\textbf{Student.} A couple on the tip of a notched silicon plate gives the Carothers field. Where is the paradox?

\textbf{Lecturer.} Take a thin (111) plate in plane stress; its threefold axis makes the in-plane compliance isotropic. It occupies $r\ge a$, $|\theta|\le\beta/2$, with free straight edges. The arc $r=a$ carries a load, odd under reflection in $\theta=0$, with no resultant force and with counterclockwise couple $M$ per unit thickness. Two modes suffice:
\begin{equation}
\phi=-\frac{M}{2K}(\sin2\theta-2\theta\cos\beta)+D\left(\frac ra\right)^{p}F_p(\theta),\quad K=\sin\beta-\beta\cos\beta,
\end{equation}
\begin{equation}
F_p=\sin\tfrac{(2-p)\beta}{2}\,\sin p\theta-\sin\tfrac{p\beta}{2}\,\sin(2-p)\theta .
\end{equation}
Here $\sigma_{rr}=\phi_{,r}/r+\phi_{,\theta\theta}/r^2$, $\sigma_{\theta\theta}=\phi_{,rr}$ and $\sigma_{r\theta}=-(\phi_{,\theta}/r)_{,r}$. Free edges require
\begin{equation}
\sin[(1-p)\beta]=(1-p)\sin\beta,\qquad p\neq0 .
\end{equation}
The first mode is Carothers' and carries all of $M$. The second carries no couple, because $F_p(\pm\beta/2)=0$.

\textbf{Student.} Then drop the second.

\textbf{Lecturer.} The load decides that. Let its radial traction vanish at the corners $r=a$, $\theta=\pm\beta/2$. This fixes $D$, and
\begin{equation}
\sigma_{rr}(r,\beta/2)=\frac{2M\sin\beta}{Kr^2}\left[1-\left(\frac ra\right)^{p}\right].
\end{equation}

\textbf{Student.} $K$ vanishes at $\tan\beta=\beta$, so this still diverges.

\textbf{Lecturer.} That angle is $\beta_*$ = 257.45$^\circ$. Follow the root $p$ that crosses zero there. Expanding the edge condition gives, to first order,
\begin{equation}
p=\frac{2(\beta-\beta_*)}{\beta_*},\qquad K=\beta_*\sin\beta_*\,(\beta-\beta_*).
\end{equation}
The bracket vanishes along with $K$, leaving a logarithm. Over the whole angle, at $\beta=\beta_*$,
\begin{equation}
\sigma_{rr}=-\frac{4M}{\beta_*^2r^2}\left[\left(\ln\frac ra+\frac14\right)\frac{\sin2\theta}{\sin\beta_*}+\frac{\theta}{2\beta_*}-\frac{\theta\cos2\theta}{\sin\beta_*}\right].
\end{equation}

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} Assume $M$ = 0.1 N, $a$ = 0.01 mm and $r$ = 0.1 mm. On the edge $\theta=\beta/2$, in MPa:

\begin{tabular}{llll}
$\beta$ (degrees) & $p$ & Carothers & two modes\\
250 & −0.0602 & −34.0 & −4.40\\
257.45 & 0 & undefined & −4.56\\
265 & 0.0564 & 33.6 & −4.66
\end{tabular}

Carothers' stress changes sign across $\beta_*$; the two-mode stress does not.

What happens to the edge stress as $\beta$ comes down to $\beta_*$? The plot shows its magnitude on $\theta=\beta/2$ against $\beta-\beta_*$, with $M$ = 0.1 N, $a$ = 0.01 mm and $r$ = 0.1 mm held fixed. Carothers' value grows without bound towards $\beta_*$, while the two-mode value levels off at 4.56 MPa.

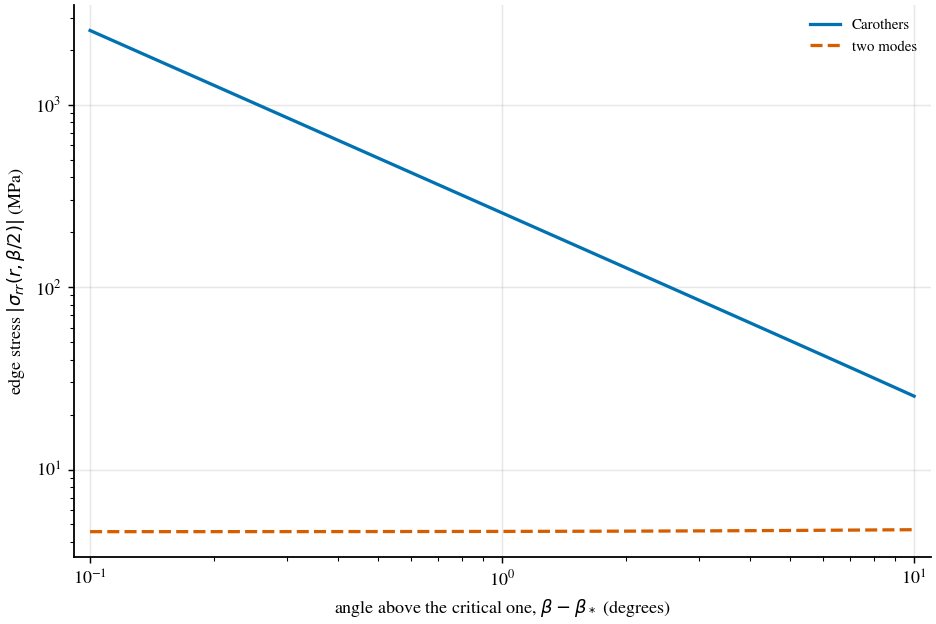

\textbf{Student.} But below $\beta_*$ I can shrink $a$ and recover Carothers.

\textbf{Lecturer.} Yes, since $p<0$. At 250$^\circ$, however, the bracket reaches nine tenths when $\log_{10}(r/a)$ = 16.6. At 265$^\circ$, $p>0$: shrinking $a$ at fixed $M$ and $r$ makes the edge stress grow without bound. At $\beta_*$ it grows logarithmically.

\textbf{Student.} You chose a convenient load.

\textbf{Lecturer.} Compare the general Sternberg--Koiter statement. For odd loads of fixed shape with no resultant force, shrinking at fixed $M$, the limit is Carothers' field when $\beta<\beta_*$. Above $\beta_*$, a self-equilibrated mode with $p>0$ contributes a stress proportional to $(M/r^2)(r/a)^p$. It prevents that limit unless the load's shape makes its coefficient zero. For $\beta_*<\beta<2\pi$ my corner condition makes it nonzero, since $\sin\beta\neq0$ there.

\textbf{Student.} Why insist on odd loads?

\textbf{Lecturer.} Even modes obey $\sin[(1-p)\beta]=-(1-p)\sin\beta$. At $\beta_*$ this has a root $p$ = 0.432, already positive. The force of such a mode scales as $r^{p-1}$, yet free edges make it independent of $r$, so it is zero; its couple vanishes by symmetry. An even part added to the load can therefore spoil the Carothers limit below $\beta_*$ too, where this root is still positive, as it is at 250$^\circ$ with $p$ = 0.414.